# Steady stress of an amorphous film under ion bombardment

Ion bombardment can do two things to an amorphous film: make it expand in its plane, and let it flow under stress. The problems below follow both effects in a film bonded to a substrate and lead to the stress at which they balance.

**Conventions and premises**

- The $z$ axis is normal to the film. Tensile stress and expansion are positive.
- The flux $J$ is the number of ions per area and time. The fluence $\phi$ is its time integral, so $d\phi = J\,dt$.
- The film is isotropic in its plane, has a free top surface and is considered far from its edges. Its in-plane stress is $\sigma$ in every direction, and its normal stress is zero.
- The substrate is rigid and the temperature is constant. The total in-plane strain of the bonded film therefore stays fixed during bombardment.
- Strains are small and add up: elastic strain, free strain caused by the ions, and viscous strain.
- The elastic constants, the free expansion per fluence and the product of viscosity and flux are constant. The film flows under the beam and does not flow when the beam is off.

## Problem 1: Elastic strain in the film

The film has Young's modulus $E$ and Poisson's ratio $\nu$. Find its in-plane and normal elastic strains under the stress $\sigma$.

### Solution

Hooke's law for one in-plane direction contains the stress along that direction and the contraction caused by the equal stress across it:

$$\varepsilon^{\rm el}_{x}=\frac{\sigma-\nu\sigma}{E}=\frac{\sigma}{M},\qquad M=\frac{E}{1-\nu}.$$

$M$ is the biaxial modulus. Along the normal there is no stress, and both in-plane stresses contribute a contraction:

$$\varepsilon^{\rm el}_{z}=-\frac{2\nu\sigma}{E}.$$

If the elastic in-plane strain changes by $\Delta\varepsilon$, the stress changes by $M\,\Delta\varepsilon$.

## Problem 2: Viscous strain per fluence

Under the beam the film flows like an incompressible Newtonian liquid with shear viscosity $\eta$: the deviatoric stress equals $2\eta$ times the viscous strain rate. The viscosity is inversely proportional to the flux,

$$\eta=\frac{H}{J},$$

with a constant $H>0$. Find the viscous strain per unit fluence.

### Solution

The mean of the three normal stresses $\sigma,\sigma,0$ is $2\sigma/3$. Subtracting it gives the deviatoric stresses

$$s_x=s_y=\frac{\sigma}{3},\qquad s_z=-\frac{2\sigma}{3}.$$

Division by $2\eta$ gives the strain rates

$$\dot\varepsilon^{\rm v}_x=\frac{\sigma}{6\eta},\qquad \dot\varepsilon^{\rm v}_z=-\frac{\sigma}{3\eta}.$$

The factor 6 combines the division by three in the deviator with the factor two in the definition of viscosity. The three rates add to zero, so the flow conserves volume.

To pass from time to fluence, divide by $J$ and insert $\eta J=H$:

$$\frac{d\varepsilon^{\rm v}_x}{d\phi}=\frac{\sigma}{6H},\qquad \frac{d\varepsilon^{\rm v}_z}{d\phi}=-\frac{\sigma}{3H}.$$

The flux has cancelled. Doubling it doubles the flow rate, but it also halves the time needed to deliver a given fluence. Since $H$ is a viscosity times a flux, its unit is Pa cm$^{-2}$ when fluence is counted in cm$^{-2}$.

## Problem 3: The stress balance of a bonded film

If the film were free of stress, the ions would expand it by a strain $A$ per unit fluence in each in-plane direction. Find the differential equation for $\sigma(\phi)$ in the bonded film.

### Solution

The in-plane strain has three parts, and each now has a known change per fluence:

| Part | Change per unit fluence |
|---|---|
| elastic | $\dfrac{1}{M}\dfrac{d\sigma}{d\phi}$ |
| free expansion | $A$ |
| viscous flow | $\dfrac{\sigma}{6H}$ |

The rigid substrate fixes their sum:

$$\frac{1}{M}\frac{d\sigma}{d\phi}+A+\frac{\sigma}{6H}=0.$$

Solved for the stress change, this reads

$$\frac{d\sigma}{d\phi}=-MA-\frac{M}{6H}\,\sigma.$$

For $A>0$ the first term drives the film into compression, because the substrate blocks the expansion. The second term relaxes stress of either sign towards zero.

Without flow, the second term would be absent and the stress would follow the straight line $\sigma_0-MA\phi$ from its initial value $\sigma_0$. With flow, the growing compression produces a growing relaxation that opposes the drive.

## Problem 4: Steady stress and the approach to it

Find the steady stress, and solve the balance for an initial stress $\sigma_0$. For $A>0$ and a tensile start, also find the fluence at which the stress passes through zero.

### Solution

In the steady state $d\sigma/d\phi=0$. The elastic term vanishes, and with it the modulus:

$$A+\frac{\sigma_{\rm ss}}{6H}=0
\quad\Longrightarrow\quad
\boxed{\sigma_{\rm ss}=-6AH}$$

For the approach, let $u=\sigma-\sigma_{\rm ss}=\sigma+6AH$ be the distance from the steady stress. Inserting $\sigma=u-6AH$ into the balance cancels the constant term:

$$\frac{du}{d\phi}=-MA-\frac{M}{6H}(u-6AH)=-\frac{M}{6H}\,u.$$

The distance therefore decays exponentially, and

$$\boxed{\sigma(\phi)=\sigma_{\rm ss}+(\sigma_0-\sigma_{\rm ss})\,e^{-\phi/\phi_c},\qquad \phi_c=\frac{6H}{M}}$$

The initial stress sets the starting distance, and the exponential removes it. The modulus sets how much fluence this takes, but not where the stress ends.

For the zero crossing, set $\sigma=0$ with $\sigma_0>0$:

$$e^{-\phi_0/\phi_c}=\frac{6AH}{\sigma_0+6AH}
\quad\Longrightarrow\quad
\phi_0=\phi_c\ln\!\left(1+\frac{\sigma_0}{6AH}\right).$$

## Problem 5: Changing flux and changing thickness

(a) The flux varies during the run. Does the final stress depend on its history?

(b) The free strain along the normal is $B$ per unit fluence. Which strains continue in the steady state?

(c) The free strain conserves volume, so $B=-2{A}$. Find the thickness strain accumulated while the stress changes from $\sigma_0$ to $\sigma$.

### Solution

**(a)** In time, the balance reads

$$\frac{\dot\sigma}{M}+AJ(t)+\frac{\sigma J(t)}{6H}=0.$$

Since $\dot\sigma=J\,d\sigma/d\phi$, every term carries the factor $J(t)$. Wherever the beam is on, division by $J$ returns the equation of Problem 3. During a pause every term is zero and the stress stays where it was. Two runs with the same starting stress and the same total fluence therefore end at the same stress, whatever their flux histories.

**(b)** Insert $\sigma=-6AH$ into the viscous strains of Problem 2:

| Direction | Free strain | Viscous strain | Elastic strain | Total |
|---|---|---|---|---|
| in plane | $A$ | $-A$ | 0 | 0 |
| normal | $B$ | $2{A}$ | 0 | $B+2{A}$ |

All entries are changes per unit fluence. The steady stress is thus a state of continuing flow: each ion adds expansion in the plane, and viscous flow moves the same strain out of the plane.

The normal free strain $B$ does not enter the stress, because the free surface lets the thickness change without resistance. It does enter the thickness. With $B=-2{A}$, the steady film keeps its thickness.

**(c)** The free and viscous strains both conserve volume, so the volume strain is elastic. Adding the elastic strains of Problem 1 over the three directions gives $2(1-2\nu)\sigma/E$. The total in-plane strain does not change, so the whole volume change appears in the thickness:

$$\Delta\varepsilon_z=\frac{2(1-2\nu)}{E}\,(\sigma-\sigma_0).$$

For $\nu<1/2$, a film that becomes more compressive also becomes thinner.

## Problem 6: Finding $A$ and $H$ from three stress readings

The stress is read at the start and after fluences $\Delta$ and $2\Delta$. The readings are $\sigma_0$, $\sigma_1$ and $\sigma_2$, free of error, and $\sigma_0\neq\sigma_{\rm ss}$. Find the steady stress without waiting for it, then find $A$ and $H$ for a known $M$.

### Solution

Write $r=e^{-\Delta/\phi_c}$ and $D=\sigma_0-\sigma_{\rm ss}$. The readings are then $\sigma_{\rm ss}+D$, $\sigma_{\rm ss}+Dr$ and $\sigma_{\rm ss}+Dr^2$. Two combinations share a common factor:

$$\sigma_0\sigma_2-\sigma_1^2=\sigma_{\rm ss}D(1-r)^2,\qquad
\sigma_0+\sigma_2-2\sigma_1=D(1-r)^2.$$

Their ratio is the steady stress:

$$\sigma_{\rm ss}=\frac{\sigma_0\sigma_2-\sigma_1^2}{\sigma_0+\sigma_2-2\sigma_1}.$$

The successive stress changes shrink by the factor $r$, which gives the fluence scale:

$$\phi_c=\frac{\Delta}{\ln\dfrac{\sigma_0-\sigma_1}{\sigma_1-\sigma_2}}.$$

The two boxed results of Problem 4 then yield

$$H=\frac{M\phi_c}{6},\qquad A=-\frac{\sigma_{\rm ss}}{M\phi_c}.$$

The steady stress follows from the readings alone. The modulus is needed to split it into the expansion $A$ and the flow constant $H$.

## Problem 7: A silica film under Xe ions

A model film of amorphous silica on a rigid substrate is bombarded with 4 MeV Xe ions at normal incidence. The ions cross the film, and $A$ and $H$ are the same at every depth. The model uses these assumed parameters:

| Parameter | Assumed value |
|---|---|
| Young's modulus $E$ | 70 GPa |
| Poisson's ratio $\nu$ | 0.2 |
| in-plane free expansion $A$ | 4 × 10⁻¹⁷ cm$^2$ |
| flow constant $H$ | 2 × 10²³ Pa cm$^{-2}$ |

The ion species and energy enter through $A$ and $H$, which are assigned to this beam. The flux is 10¹¹ ions per square centimetre and second. One film starts with a tensile stress of 100 MPa, another with a compressive stress of magnitude 300 MPa.

(a) Find the steady stress and the fluence scale.

(b) Follow both films up to a fluence of 10¹⁴ cm$^{-2}$.

(c) Find the fluence at which the first film is free of stress.

(d) Find the fluence and time after which both films lie within 1 MPa of the steady stress. What does doubling the flux change?

(e) Find the thickness strain of the first film between its start and the steady state, for a volume-conserving free strain.

### Solution

**(a)** The biaxial modulus is $M=E/(1-\nu)=$ 87.5 GPa. The results of Problem 4 give

- steady stress: $\sigma_{\rm ss}=-6AH=$ −48 MPa;
- fluence scale: $\phi_c=6H/M=$ 1.37 × 10¹³ cm$^{-2}$.

The negative sign means compression.

**(b)** The exponential law gives

| Fluence (cm$^{-2}$) | Tensile start (MPa) | Compressive start (MPa) |
|---|---|---|
| 0 | 100.0 | -300.0 |
| 10¹³ | 23.4 | -169.5 |
| 2 × 10¹³ | -13.6 | -106.6 |
| 5 × 10¹³ | -44.1 | -54.6 |
| 10¹⁴ | -47.9 | -48.2 |

The films approach the same stress from opposite sides. The beam turns the tensile film compressive and relieves part of the compression in the other. If the first film could not flow, its stress at the last fluence would be $\sigma_0-MA\phi=$ −250 MPa.

**(c)** The zero crossing lies at

$$\phi_0=\phi_c\ln\!\left(1+\frac{\sigma_0}{6AH}\right),$$

which is 1.54 × 10¹³ cm$^{-2}$. Stopping the beam there leaves the first film free of in-plane stress. Continuing takes it into compression.

The stresses of the two films close in on the same steady value from opposite sides, and the tensile film passes through zero on the way; without flow, its stress would keep falling along a straight line. The curves show the stress against fluence for starts at 100 MPa and −300 MPa, with $M=$ 87.5 GPa, $A=$ 4 × 10⁻¹⁷ cm$^2$ and, for the films that flow, $H=$ 2 × 10²³ Pa cm$^{-2}$ held fixed. The marked lines give the steady stress $\sigma_{\rm ss}$ and the zero crossing $\phi_0$.

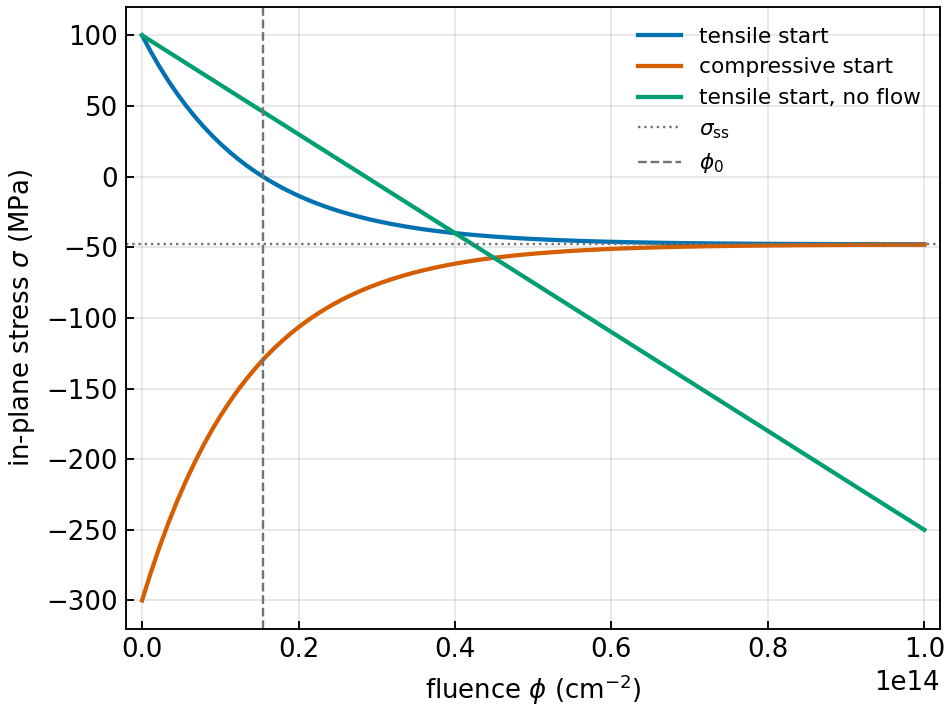

**(d)** The film with the compressive start is farther from the steady stress, so it sets the fluence. Its distance falls to the tolerance $\delta$ at

$$\phi_\delta=\phi_c\ln\frac{|\sigma_0-\sigma_{\rm ss}|}{\delta},$$

which is 7.58 × 10¹³ cm$^{-2}$. At the stated flux this takes 758 s, and the viscosity under the beam is $H/J=$ 2.00 × 10¹² Pa s.

Doubling the flux halves both the viscosity and the time. The required fluence and the steady stress stay the same.

**(e)** Problem 5 gives a thickness strain of −0.254 percent. The negative sign means that the film becomes thinner as its stress changes from tension to compression.

The table shows how each parameter affects the steady stress and the fluence scale:

| Change, with the other parameters fixed | Steady stress | Fluence scale |
|---|---|---|
| $A$ doubled | doubled | unchanged |
| $H$ doubled | doubled | doubled |
| $M$ doubled | unchanged | halved |
| $J$ doubled | unchanged | unchanged |
| $\sigma_0$ changed | unchanged | unchanged |